\section*{The 40/60 charge partition in saturation}

\subsection*{Statement}

Consider a uniform long $n$-channel of width $W$ and length $L$ in strong inversion. Its inversion charge per unit area has the magnitude $Q=C(V_{\mathrm{ov}}-V)$. In saturation and under quasi-static operation, the total channel charge and the parts assigned to drain and source are
\begin{equation}
Q_{\mathrm{ch}}=-\frac{2}{3}WLCV_{\mathrm{ov}},\qquad
Q_D=-\frac{4}{15}WLCV_{\mathrm{ov}},\qquad
Q_S=-\frac{2}{5}WLCV_{\mathrm{ov}} .
\label{eq:result}
\end{equation}
Hence
\begin{equation}
\frac{Q_D}{Q_{\mathrm{ch}}}=\frac{2}{5},\qquad
\frac{Q_S}{Q_{\mathrm{ch}}}=\frac{3}{5}.
\label{eq:shares}
\end{equation}

\subsection*{Premises and conventions}

The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The voltage $V(x,t)$ is the shift of the electron quasi-Fermi potential relative to the source, so $V(0,t)=0$. The overdrive $V_{\mathrm{ov}}>0$ is the gate-source voltage minus the threshold voltage. The symbol $Q$ denotes a positive magnitude; the electron charge per unit area is $-Q$. The premises are:
\begin{enumerate}
\item The width $W$, the gate capacitance per unit area $C$, the mobility $\mu$ and the threshold voltage do not depend on $x$ or $t$. For a fin, $W$ is the length of the gated contour, along which the charge is taken as uniform.
\item The charge law is $Q=C(V_{\mathrm{ov}}-V)$, and drift and diffusion together give the current $I=\mu WQ\,\partial V/\partial x$. Here $I(x,t)$ is the conventional current counted positive from drain to source.
\item Electrons enter and leave the channel through source and drain alone. There is no generation, recombination or gate leakage.
\item In saturation the drain-source voltage is at least $V_{\mathrm{ov}}$. The channel charge then vanishes at its drain end, $Q(L,t)=0$, and the length of the pinched-off region is set to zero.
\item Operation is quasi-static: at each instant the charge profile is the steady profile for the terminal voltages of that instant.
\end{enumerate}
Terminal currents $i_D$ and $i_S$ are positive when they flow into the device. They comprise the current carried by channel electrons, so $i_D=I(L,t)$ and $i_S=-I(0,t)$.

\subsection*{Proof}

\paragraph{Step 1: transport and continuity.}
At fixed $t$ the charge law gives $\partial V/\partial x=-(1/C)\,\partial Q/\partial x$. The current becomes
\begin{equation}
I=-\frac{\mu W}{C}\,Q\frac{\partial Q}{\partial x}
=-\frac{\mu W}{2C}\frac{\partial Q^2}{\partial x}.
\label{eq:current}
\end{equation}
A conventional current from drain to source is a flow of electrons towards the drain. The charge magnitude in a slice therefore grows by what enters at its source side minus what leaves at its drain side:
\begin{equation}
W\frac{\partial Q}{\partial t}=-\frac{\partial I}{\partial x}.
\label{eq:continuity}
\end{equation}

\paragraph{Step 2: the terminal charges.}
Averaging \eqref{eq:current} over the channel gives
\begin{equation}
I_T\equiv\frac1L\int_0^L I\,dx
=\frac{\mu W}{2CL}\left[Q^2(0,t)-Q^2(L,t)\right].
\label{eq:transport}
\end{equation}
This depends on the instantaneous end values of $Q$ and equals the steady current for those values. It is the transport current. Integrating the same average by parts and inserting \eqref{eq:continuity} gives
\begin{equation}
I_T=\frac1L\Big[xI\Big]_0^L-\frac1L\int_0^L x\frac{\partial I}{\partial x}\,dx
=I(L,t)+\frac{d}{dt}\,W\!\int_0^L\frac{x}{L}\,Q\,dx .
\label{eq:partsD}
\end{equation}
With $x-L$ in place of $x$ as the integrated factor, the boundary term comes from the source end:
\begin{equation}
I_T=I(0,t)-\frac{d}{dt}\,W\!\int_0^L\left(1-\frac{x}{L}\right)Q\,dx .
\label{eq:partsS}
\end{equation}
Solving for the terminal currents yields
\begin{equation}
i_D=I_T+\frac{dQ_D}{dt},\qquad i_S=-I_T+\frac{dQ_S}{dt},
\label{eq:terminal}
\end{equation}
with
\begin{equation}
Q_D=-W\!\int_0^L\frac{x}{L}\,Q\,dx,\qquad
Q_S=-W\!\int_0^L\left(1-\frac{x}{L}\right)Q\,dx .
\label{eq:partition}
\end{equation}
The additive constants left open by the time derivatives are fixed by requiring both charges to vanish for an empty channel. The weights add to one, so $Q_D+Q_S=Q_{\mathrm{ch}}$.

\paragraph{Step 3: the saturated profile.}
In the steady state $I$ is independent of $x$, and \eqref{eq:current} makes $Q^2$ linear in $x$. The end values are $Q(0)=CV_{\mathrm{ov}}$, because $V(0)=0$, and $Q(L)=0$. Since $Q$ is a magnitude, the positive root applies:
\begin{equation}
Q(x)=CV_{\mathrm{ov}}\sqrt{1-\frac{x}{L}},\qquad
I_T=\frac{\mu WC}{2L}V_{\mathrm{ov}}^2 .
\label{eq:profile}
\end{equation}
At $x=L$ the slope of $Q$ diverges, but the slope of $Q^2$ and hence the current stay finite. By the quasi-static premise, \eqref{eq:profile} also holds at each instant with the instantaneous $V_{\mathrm{ov}}(t)$.

The position $x/L$ runs from source to drain in the figure, which shows the saturated profile $Q$ and its two weighted parts from \eqref{eq:partition}, all divided by $CV_{\mathrm{ov}}$. The parts are equal at mid-channel, but the source part starts from the full charge density at $x=0$, while the drain part vanishes at both ends. The area under the drain part is therefore the smaller one.

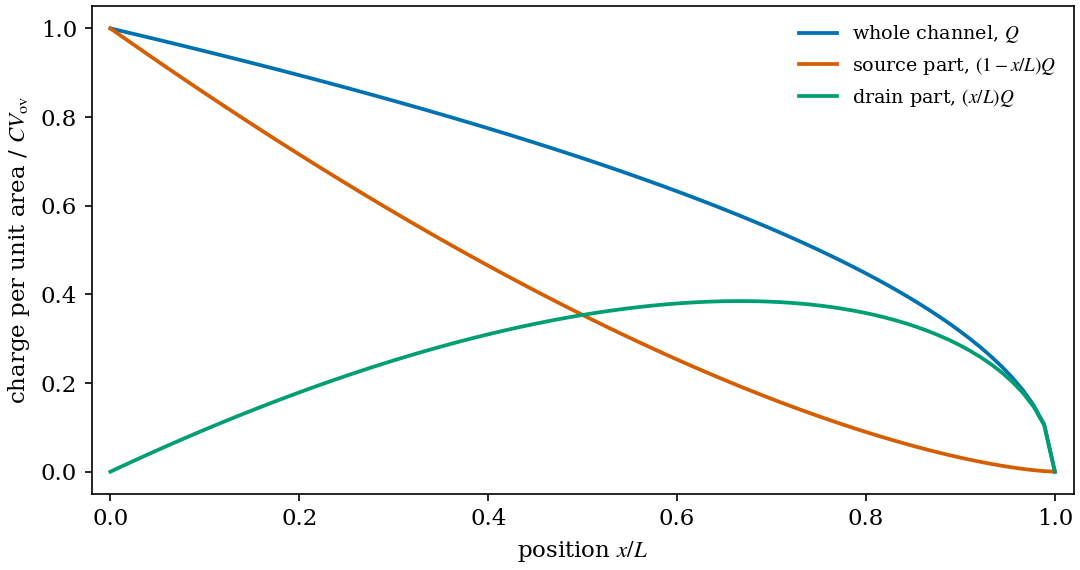

\paragraph{Step 4: the integrals.}
Put $u=x/L$ and then $z=1-u$. The three integrals are
\begin{align}
\int_0^1\sqrt{1-u}\,du&=\int_0^1 z^{1/2}\,dz=\frac23,\label{eq:int1}\\
\int_0^1u\sqrt{1-u}\,du&=\int_0^1\left(z^{1/2}-z^{3/2}\right)dz
=\frac23-\frac25=\frac4{15},\label{eq:int2}\\
\int_0^1(1-u)\sqrt{1-u}\,du&=\int_0^1z^{3/2}\,dz=\frac25.\label{eq:int3}
\end{align}
Multiplication by $-WLCV_{\mathrm{ov}}$ gives \eqref{eq:result}, and division by the total gives \eqref{eq:shares}. $\square$

\subsection*{Confirmation from the small-signal equation}

The drain charge can also be obtained without the quasi-static premise, by expanding the time-dependent equation at low frequency. Let the overdrive be $V_0+\mathrm{Re}(v\,e^{i\omega t})$ with $|v|\ll V_0$, and keep terms linear in $v$. Write
\begin{equation}
Q=CV_0\left[\sqrt{1-u}+\mathrm{Re}\!\left(\frac{v}{V_0}\,a(u)\,e^{i\omega t}\right)\right],
\qquad p(u)=\sqrt{1-u}\;a(u).
\label{eq:ansatz}
\end{equation}
Equations \eqref{eq:current} and \eqref{eq:continuity} combine to $\partial Q/\partial t=(\mu/2C)\,\partial^2Q^2/\partial x^2$. Its linear part is
\begin{equation}
p''=i\varepsilon\,\frac{p}{\sqrt{1-u}},\qquad
\varepsilon=\frac{\omega L^2}{\mu V_0},\qquad p(0)=1,\quad p(1)=0 .
\label{eq:small}
\end{equation}
Expand $p=p_0+i\varepsilon p_1$ to first order in $\varepsilon$. At zeroth order $p_0''=0$, so $p_0=1-u$. At first order $p_1''=\sqrt{1-u}$ with $p_1(0)=p_1(1)=0$, which gives
\begin{equation}
p_1=\frac4{15}\left[(1-u)^{5/2}-(1-u)\right],\qquad p_1'(1)=\frac4{15}.
\label{eq:p1}
\end{equation}
By \eqref{eq:current} the complex amplitude of the current is $-g_mv\,p'(u)$ with $g_m=\mu WCV_0/L$. At the drain this equals
\begin{equation}
\hat\imath_D=g_mv\left(1-\frac{4}{15}\,i\varepsilon\right)
=g_mv-i\omega\,\frac{4}{15}WLC\,v ,
\label{eq:drain}
\end{equation}
where $g_m\varepsilon=\omega WLC$ was used. The second term is $dQ_D/dt$ with $Q_D$ from \eqref{eq:result}. The quasi-static drain current is thus the expansion of the time-dependent solution through first order in $\varepsilon$.

\subsection*{Numerical illustration: ten parallel fins in an analog amplifier}

A model amplifier transistor has 10 identical fins in parallel. Each fin is 40~nm high and 8~nm thick, with the gate on both sidewalls and the top. The gated contour is $W=2H+t_{\mathrm{fin}}=$ 88~nm, where $H$ is the height and $t_{\mathrm{fin}}$ the thickness. The channel length is 200~nm. The gate capacitance per unit area is assumed to be 3~$\mu$F/cm$^2$ and the mobility is assumed to be 200~cm$^2$/(V\,s). The bias is $V_0=$ 0.3~V at a drain-source voltage of 0.8~V. The gate signal has an amplitude of 5~mV at 1~GHz, so the drain-source voltage, held constant, exceeds the overdrive throughout the cycle.

Charges of parallel fins add. With ten times the single-fin width, \eqref{eq:result} gives at the bias point
\begin{align}
|Q_{\mathrm{ch}}|&=1.06\ \mathrm{fC},\\
|Q_D|&=0.422\ \mathrm{fC},\\
|Q_S|&=0.634\ \mathrm{fC}.
\end{align}
The signal changes these charges in proportion to the overdrive. The charging currents have the amplitudes $\omega|Q_D|v/V_0=$ 44.2~nA at the drain and $\omega|Q_S|v/V_0=$ 66.4~nA at the source. The transport signal is $g_mv=$ 3.96~$\mu$A, with $g_m$ summed over the fins.

The expansion parameter is $\varepsilon=$ 0.0419. By \eqref{eq:drain}, the drain charging current is the fraction $4\varepsilon/15$ of the transport signal, or 1.12~\%. These values belong to the model transistor with its assumed capacitance and mobility. The division of its channel charge, two fifths to the drain and three fifths to the source, does not depend on either parameter.